# Hund's rule through the virial theorem and the 1/Z expansion

## Conventions and statement

**What is being partitioned.** Take $N_e$ electrons bound to a fixed point nucleus of charge $Z$, without relativistic terms, in atomic units (energies in hartree, lengths in bohr):

$$H=\hat t+Z\hat u+\hat w,\qquad \hat t=-\tfrac12\sum_i\nabla_i^2,\quad \hat u=-\sum_i\frac1{r_i},\quad \hat w=\sum_{i<j}\frac1{r_{ij}} .$$

We treat $Z$ as continuous at fixed $N_e$. In a normalised bound state the kinetic energy, nuclear attraction and electron repulsion are $T=\langle\hat t\rangle$, $V_{ne}=Z\langle\hat u\rangle$ and $V_{ee}=\langle\hat w\rangle$, so that

$$E=T+V_{ne}+V_{ee}. \tag{1}$$

**The sign of a difference.** $\Delta$ means low-spin term minus high-spin term at the same $Z$. The example is $1s^22s^22p^3$ in N, O⁺ and F²⁺ ($Z=7,8,9$), with $\Delta X=X({}^2D^\circ)-X({}^4S^\circ)$. Hund's first rule reads $\Delta E>0$. If $\Delta V_{ee}<0$, the high-spin term has the larger repulsion. If $\Delta V_{ne}>0$, it has the stronger nuclear attraction, since $V_{ne}$ is negative.

**Where the powers of $Z$ come from.** Measure lengths in units of $1/Z$. The operator $\hat t$ gains a factor $Z^2$, while $\hat u$ and $\hat w$ gain a factor $Z$. In the new coordinates

$$H=Z^2(h_0+\lambda\hat w),\qquad h_0=\hat t+\hat u,\qquad \lambda=1/Z .$$

A power series in $\lambda$ for the eigenvalue of the bracket gives

$$E=\sum_{n\ge0}E_nZ^{2-n}=Z^2E_0+ZE_1+E_2+\frac{E_3}{Z}+\dots \tag{2}$$

**Why degeneracy does not obstruct the series.** Work at fixed parity, $L$, $S$, $M_L$ and $M_S$, all of which $H$ conserves. For seven electrons the lowest level of $h_0$ has two electrons in the first shell and five in the second, so $E_0=-2\cdot\frac12-5\cdot\frac18=-\frac{13}{8}$. Its odd configurations are $2s^22p^3$, with terms ${}^4S^\circ$, ${}^2D^\circ$, ${}^2P^\circ$, and $2p^5$, with the term ${}^2P^\circ$. Thus ${}^4S^\circ$ and ${}^2D^\circ$ each occur once, and each is an isolated, nondegenerate eigenvalue within its symmetry. The Coulomb operator $\hat w$ is bounded relative to $h_0$, so by the Kato–Rellich theorem (2) converges for sufficiently large $Z$. Both terms start from the same level: $\Delta E_0=0$.

**What is to be derived.** For each term,

$$T=-\sum_nE_nZ^{2-n},\quad V_{ne}=\sum_n(2-n)E_nZ^{2-n},\quad V_{ee}=\sum_n nE_nZ^{2-n}. \tag{3}$$

Between two terms with the same $E_0$ this gives $\Delta T=-\Delta E$ and

$$\Delta V_{ee}=Z\,\Delta E_1+2\,\Delta E_2+\frac{3\,\Delta E_3}{Z}+\dots,\qquad \Delta V_{ne}=Z\,\Delta E_1-\frac{\Delta E_3}{Z}-\dots \tag{4}$$

## Route A: varying the charge and the size of the state

**Why the change of the wavefunction drops out.** Differentiate $E=\langle\psi|H|\psi\rangle$ with respect to $Z$, in the original coordinates, with a prime for the derivative:

$$\frac{dE}{dZ}=\langle\psi|\hat u|\psi\rangle+\langle\psi'|H|\psi\rangle+\langle\psi|H|\psi'\rangle .$$

Since $H\psi=E\psi$, the last two terms add to $E\,d\langle\psi|\psi\rangle/dZ$, which vanishes for a normalised state. Multiplication by $Z$ gives the Hellmann–Feynman relation

$$V_{ne}=Z\frac{dE}{dZ}. \tag{5}$$

**Where the virial factor 2 comes from.** Form the dilated function

$$\psi_\kappa=\kappa^{3N_e/2}\,\psi(\kappa\mathbf r_1,\dots,\kappa\mathbf r_{N_e}).$$

It has the same norm, antisymmetry and quantum numbers as $\psi$. Changing the integration variables to $\kappa\mathbf r_i$ brings out $\kappa^2$ from each Laplacian and $\kappa$ from each inverse distance:

$$\langle\psi_\kappa|H|\psi_\kappa\rangle=\kappa^2T+\kappa\,(V_{ne}+V_{ee}).$$

The energy expectation is stationary at an eigenfunction, so the derivative with respect to $\kappa$ vanishes at $\kappa=1$:

$$2T+V_{ne}+V_{ee}=0. \tag{6}$$

**Three equations for three parts.** Subtracting (1) from (6) gives $T=-E$, and then $V_{ne}+V_{ee}=2E$. With (5),

$$T=-E,\qquad V_{ne}=Z\frac{dE}{dZ},\qquad V_{ee}=2E-Z\frac{dE}{dZ}. \tag{7}$$

The function $E(Z)$ therefore determines all three parts.

**Inserting the series.** The operator $Z\,d/dZ$ multiplies $Z^{2-n}$ by $2-n$. The term $E_nZ^{2-n}$ thus enters $T$ with weight $-1$, $V_{ne}$ with weight $2-n$, and $V_{ee}$ with weight $2-(2-n)=n$. This is (3). Subtracting the two terms removes $n=0$ and gives (4). The coefficient $\Delta E_2$ is absent from $\Delta V_{ne}$ because a constant has no derivative.

**The same steps for optimised determinants.** Let $\phi(p)$ be a family of normalised trial functions with parameters $p$. Suppose that the family does not depend on $Z$ and contains the dilations of each of its members. At a stationary point $p(Z)$ the energy $\mathcal E(p,Z)$ obeys

$$\frac{d\mathcal E}{dZ}=\frac{\partial\mathcal E}{\partial Z}+\sum_i\frac{\partial\mathcal E}{\partial p_i}\frac{dp_i}{dZ}=\langle\hat u\rangle ,$$

which is (5). Dilation is one of the allowed variations, so (6) holds too. Hence (7) applies to such a trial function, provided that each term is optimised separately.

## Route B: summing the perturbation equations

**The starting equations.** This route uses neither a derivative with respect to $Z$ nor a variational principle. In the scaled coordinates write the eigenfunction of $h_0+\lambda\hat w$ as $\sum_k\lambda^k\psi_k$. Equal powers of $\lambda$ give the Rayleigh–Schrödinger equations

$$h_0\psi_k+\hat w\,\psi_{k-1}=\sum_{m=0}^{k}E_m\psi_{k-m},\qquad \psi_{-1}=0. \tag{8}$$

**The normalisation matters.** For a Hermitian operator $O$ define

$$(j|O|k)=\operatorname{Re}\langle\psi_j|O|\psi_k\rangle,\qquad O_n=\sum_{j+k=n}(j|O|k).$$

The bracket is symmetric in $j$ and $k$. We normalise the whole series to unity, which means $\sum_{j+k=n}(j|k)=\delta_{n0}$. Then $O_n$ is the coefficient of $\lambda^n$ in $\langle O\rangle$. We seek $t_n$, $u_n$ and $w_n$, with $w_{-1}=0$. Three different sums of (8) supply them.

**First sum: equal weights.** Project (8) on $\psi_j$, take the real part and add all pairs with $j+k=n$. On the right the normalisation removes every term except $m=n$:

$$t_n+u_n+w_{n-1}=E_n. \tag{9}$$

**Second sum: weights $k-j$.** Repeat the projection, but multiply each equation by $k-j$ before adding. An antisymmetric weight summed against a symmetric bracket gives zero, so $h_0$ disappears. In the repulsion term put $l=k-1$:

$$\sum_{j+l=n-1}(l-j+1)\,(j|\hat w|l)=w_{n-1},$$

because the part with $l-j$ cancels in the same way. On the right put $l=k-m$:

$$\sum_mE_m\sum_{j+l=n-m}(l-j+m)\,(j|l)=\sum_m mE_m\,\delta_{nm}=nE_n .$$

Therefore

$$w_{n-1}=nE_n. \tag{10}$$

For $n=1$ this is $E_1=(0|\hat w|0)$. For $n=2$ it is $2(0|\hat w|1)=2E_2$: the first-order function enters the repulsion once in the bra and once in the ket, which explains the 2 in front of $\Delta E_2$.

**Third sum: separating $\hat t$ from $\hat u$.** Introduce $D=\sum_i(\mathbf r_i\cdot\nabla_i+\tfrac32)$, which is anti-Hermitian by integration by parts. The identities $\nabla^2(\mathbf r\cdot\nabla f)=\mathbf r\cdot\nabla(\nabla^2f)+2\nabla^2f$ and Euler's theorem for functions of degree $-1$ give

$$[\hat t,D]=2\hat t,\qquad[\hat u,D]=\hat u,\qquad[\hat w,D]=\hat w .$$

For Hermitian $O$, the number $\operatorname{Re}\langle D\psi_j|O\psi_k\rangle$ equals both $-\operatorname{Re}\langle\psi_j|DO|\psi_k\rangle$ and $\operatorname{Re}\langle\psi_k|OD|\psi_j\rangle$. Average the two forms and exchange the labels in the second:

$$\sum_{j+k=n}\operatorname{Re}\langle D\psi_j|O\psi_k\rangle=\tfrac12\,[O,D]_n .$$

Now project (8) on $D\psi_j$ and add the pairs with $j+k=n$. The right side vanishes, since a constant commutes with $D$. The left side leaves

$$2t_n+u_n+w_{n-1}=0. \tag{11}$$

**Solving and restoring the units.** Equations (9) and (11) give $t_n=-E_n$. With (10), equation (9) then gives $u_n=(2-n)E_n$. In the original units

$$T=Z^2\sum_nt_n\lambda^n,\qquad V_{ne}=Z^2\sum_nu_n\lambda^n,\qquad V_{ee}=Z^2\sum_nw_{n-1}\lambda^n .$$

These are the three series (3), and $\Delta E_0=0$ again gives (4).

## Reading the result

**What common orbitals leave out.** With the hydrogenic functions $\psi_0$, the two terms have equal $T$ and equal $V_{ne}$, and the whole splitting is $\Delta V_{ee}=Z\,\Delta E_1$. The correction $\psi_1$ adds $-Z\,\Delta E_1$ to $\Delta T$ and $+Z\,\Delta E_1$ to $\Delta V_{ne}$. These two contributions cancel in the energy, yet each is as large as the leading splitting. More generally, let two terms belong to one and the same configuration and be built from the same radial functions. In each, $T$ is the sum over subshells of the occupation times the orbital's kinetic energy, so $\Delta T=0$. The virial theorem for both would require $\Delta T=-\Delta E$. If two such terms differ in energy, they therefore cannot both obey it.

**A criterion that needs no series.** For $\Delta E>0$ define $\gamma=d\ln\Delta E/d\ln Z$. Then (7) gives

$$\Delta T=-\Delta E,\qquad\Delta V_{ne}=\gamma\,\Delta E,\qquad\Delta V_{ee}=(2-\gamma)\,\Delta E. \tag{12}$$

The high-spin term has the larger repulsion when $\gamma>2$, that is, when the splitting grows locally faster than $Z^2$. In that case $\Delta V_{ne}>2\,\Delta E$. Both kinetic energy and repulsion then oppose the high-spin term, and nuclear attraction stabilises it.

**Why this belongs to low $Z$.** If $\Delta E_1>0$, then $\gamma\to1$ as $Z\to\infty$, and the high-spin term has the smaller repulsion. Suppose also that $\Delta E_2=-\sigma\,\Delta E_1$ with $\sigma>0$. Cut after $\Delta E_2$, the series are

$$\Delta E=(Z-\sigma)\,\Delta E_1,\qquad\Delta V_{ee}=(Z-2\sigma)\,\Delta E_1,\qquad\Delta V_{ne}=Z\,\Delta E_1 .$$

At this order Hund's rule holds with reversed repulsion for $\sigma<Z<2\sigma$.

## The sequence N, O⁺, F²⁺

**One determinant for each term.** Label the $2p$ spin orbitals by $m_l$ and the sign of $m_s$. The determinant $|1^+\,0^+\,{-1}^+|$ has $M_S=\frac32$ and is pure ${}^4S$. The determinant $|1^+\,1^-\,0^+|$ has $M_L=2$ and is pure ${}^2D$. For radial functions $P_i$ with $\int P_i^2\,dr=1$, the Slater integrals are

$$F^k(i,j)=\iint P_i^2(r)P_j^2(r')\frac{r_<^k}{r_>^{k+1}}\,dr\,dr',$$

and $G^k(i,j)$, which has $P_iP_j$ at both $r$ and $r'$. Within the $2p$ shell put $f=F^2/25$. The Coulomb integrals are $J_{1,1}=J_{1,-1}=F^0+f$ and $J_{\pm1,0}=F^0-2f$. The exchange integrals are $K_{\pm1,0}=3f$ and $K_{1,-1}=6f$. Adding $J$ for every pair and subtracting $K$ for parallel spins gives

$${}^4S:\ 3F^0-15f,\qquad{}^2D:\ 3F^0-6f .$$

**A model with two charges.** Take hydrogenic $1s$ and $2s$ orbitals of charge $a$, and hydrogenic $2p$ orbitals of charge $b$:

$$P_{1s}=2a^{3/2}re^{-ar},\quad P_{2s}=\frac{a^{3/2}}{\sqrt2}\,r\Big(1-\frac{ar}2\Big)e^{-ar/2},\quad P_{2p}=\frac{b^{5/2}}{\sqrt{24}}\,r^2e^{-br/2}.$$

The orbitals are orthonormal for all $a$ and $b$, and a dilation multiplies both charges by $\kappa$. The family therefore meets the conditions of Route A.

**The repulsion within the shells.** Among the $s$ electrons it is $c_sa$, where

$$c_sa=F^0(1s,1s)+F^0(2s,2s)+4F^0(1s,2s)-2G^0(1s,2s)=\Big(\tfrac58+\tfrac{77}{512}+4\cdot\tfrac{17}{81}-2\cdot\tfrac{16}{729}\Big)a .$$

For $2p$ the integrals are $F^0=\frac{93}{512}b$ and $F^2=\frac{45}{512}b$. The repulsion within that shell is then $c_pb$, with $c_p=$ 0.49219 for ${}^4S$ and 0.52383 for ${}^2D$.

**The repulsion between the shells.** A closed $s$ shell contributes $2F^0-\frac13G^1$ for each $p$ electron, whatever the term. With $x=b/a$,

$$F^0(1s,2p)=\frac b4\Big[1-\frac{x^4(6+x)}{(2+x)^5}\Big],\qquad G^1(1s,2p)=\frac{112\,a\,x^5}{(2+x)^7},$$

$$F^0(2s,2p)=\frac b4\Big[1-\frac{x^4(24+14x+6x^2+x^3)}{(1+x)^7}\Big],\qquad G^1(2s,2p)=\frac{a\,x^5(101-70x+14x^2)}{(1+x)^9}.$$

Call the sum of $6F^0-G^1$ over the two $s$ shells $a\,g(x)$. The three parts of the model energy are

$$T=\tfrac54a^2+\tfrac38b^2,\qquad V_{ne}=-Z\big(\tfrac52a+\tfrac34b\big),\qquad V_{ee}=c_sa+c_pb+a\,g(b/a). \tag{13}$$

Setting the derivatives of their sum with respect to $a$ and $b$ to zero gives

$$a=Z-\tfrac25\,[c_s+g(x)-xg'(x)],\qquad b=Z-\tfrac43\,[c_p+g'(x)]. \tag{14}$$

With $b=xa$ this is one equation for $x$, to be solved for each term.

**The first-order coefficient.** At $a=b=Z$ the determinants are the functions $\psi_0$. Thus $E_1=c_s+c_p+g(1)$ belongs to the full Hamiltonian as well as to the model. It is 4.3535 for ${}^4S$ and 4.3852 for ${}^2D$, and $\Delta E_1=\frac9{25}\cdot\frac{45}{512}=$ 0.03164. Its positive sign proves Hund's ordering of these two terms at large $Z$.

**The next two coefficients of the model.** Let $\sigma_a$ and $\sigma_b$ be the amounts subtracted from $Z$ in (14), evaluated at $x=1$. Put $a=Z-\alpha$ and $b=Z-\beta$, and expand the sum of (13):

$$E=Z^2E_0+ZE_1+\tfrac54(\alpha^2-2\sigma_a\alpha)+\tfrac38(\beta^2-2\sigma_b\beta)+\frac{g''(1)}{2Z}(\beta-\alpha)^2+O(Z^{-2}).$$

The part of order $Z^0$ is least at $\alpha=\sigma_a$, $\beta=\sigma_b$. Shifts of order $1/Z$ from this minimum change $E$ at order $Z^{-2}$, so

$$E_2=-\tfrac54\sigma_a^2-\tfrac38\sigma_b^2,\qquad E_3=\tfrac12\,g''(1)\,(\sigma_b-\sigma_a)^2 .$$

The two terms share $\sigma_a=$ 0.8964, while their values of $\sigma_b$ differ by $\frac43\Delta E_1$ and have the mean $\bar\sigma_b=$ 2.838. With $g''(1)=$ −0.9332,

$$\Delta E_2=-\bar\sigma_b\,\Delta E_1,\qquad\Delta E_3=\tfrac43\,g''(1)\,(\bar\sigma_b-\sigma_a)\,\Delta E_1 ,$$

which are −0.08979 and −0.07644. Both are negative, so both lower $\Delta V_{ee}$.

**The partition without truncation.** Solving (14) and evaluating (13) gives the following model values, with energies in hartree and $\gamma=\Delta V_{ne}/\Delta E$. The last column is the series (4) cut after $\Delta E_3$.

| System | $b({}^4S)$ | $b({}^2D)$ | $\Delta E=-\Delta T$ | $\Delta V_{ne}$ | $\Delta V_{ee}$ | $\gamma$ | $\Delta V_{ee}$, three terms |
|---|---|---|---|---|---|---|---|
| N | 3.517 | 3.454 | 0.1103 | 0.2701 | -0.0496 | 2.45 | 0.0091 |
| O⁺ | 4.674 | 4.618 | 0.1470 | 0.2831 | 0.0109 | 1.93 | 0.0449 |
| F²⁺ | 5.767 | 5.714 | 0.1816 | 0.3065 | 0.0568 | 1.69 | 0.0797 |

In all three systems the model's quartet lies lower, has the more compact $2p$ orbital (larger $b$) and has the stronger nuclear attraction. In N it also has the larger repulsion. The sign of $\Delta V_{ee}$ changes between $Z=7$ and $Z=8$.

**Which electrons carry the extra repulsion.** At $Z=7$ the contributions to $\Delta V_{ee}$ are 0.0782 hartree from $p$–$p$ pairs, 0.0055 from $s$–$s$ pairs and -0.1333 from $s$–$p$ pairs. The quartet keeps the smaller repulsion within its $2p$ shell. The reversal comes from the repulsion between that contracted shell and the $s$ electrons.

**What truncation does to the sign.** With two terms, $\Delta V_{ee}$ vanishes at $Z=2\bar\sigma_b=$ 5.68. With three terms it vanishes at $Z=\bar\sigma_b+\sqrt{\bar\sigma_b^2-3\,\Delta E_3/\Delta E_1}=$ 6.75. Both values lie below 7. In this model the truncated series show a reversal at low $Z$, but the remainder beyond $\Delta E_3$ decides the sign for nitrogen. Equations (7) and (12) include that remainder.

At what charge does the repulsion reverse, and how well do the truncated series locate it? The plot follows the two-charge model with seven electrons as $Z$ varies: the splitting $\Delta E$ stays positive, while the untruncated $\Delta V_{ee}$ crosses zero between $Z=$ 7 and $Z=$ 8. The two-term and three-term series approach it as $Z$ grows, but both lie above it and give the wrong sign for nitrogen in this model.

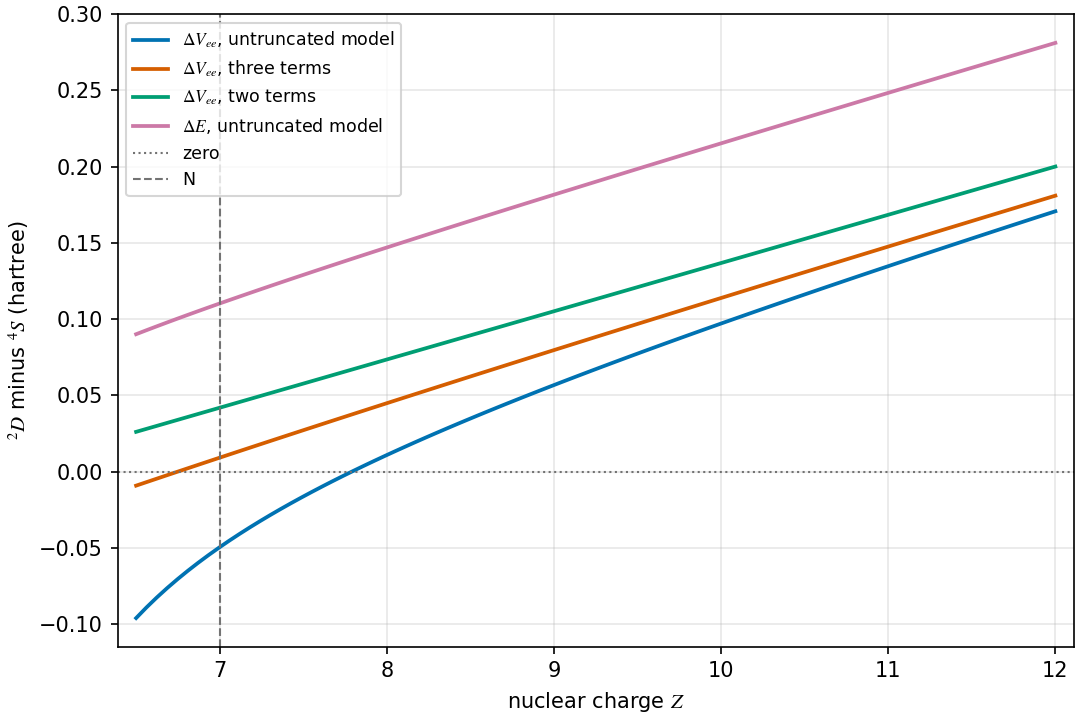

## What each route assumes

**Both routes.** The Hamiltonian consists of a kinetic operator of degree $-2$ in the coordinates and two potentials of degree $-1$, and $Z$ enters as the coefficient of the nuclear attraction and nowhere else. Each state is followed at fixed electron number and symmetry. For (4) the two terms share $E_0$.

**Route A.** The state is a normalised bound eigenfunction, differentiable in $Z$ at the charge considered. Alternatively it is a differentiable stationary point of a trial family that is independent of $Z$ and closed under dilation. Equations (7) and (12) need nothing more. To pass to (3) and (4), $Z$ must lie inside the region of convergence of (2), where the series may be differentiated term by term.

**Route B.** The zero-order level is isolated and nondegenerate within its symmetry, and the $\psi_k$ solve (8) and are regular and decaying enough for the integrations by parts with $D$. Equations (9)–(11) then relate coefficients, without reference to any particular charge. Summing them at a given $Z$ requires convergence there. Because this route starts from (8), it concerns eigenfunctions of the full Hamiltonian, and the two-charge model is covered by Route A.

**What needs a further calculation.** Both routes fix the weights $-1$, $2-n$ and $n$, and neither fixes the signs of the $\Delta E_n$. Here $\Delta E_1>0$ follows from the hydrogenic determinants. The values of $\Delta E_2$ and $\Delta E_3$, and the sign change between N and O⁺, rest on the two-charge model.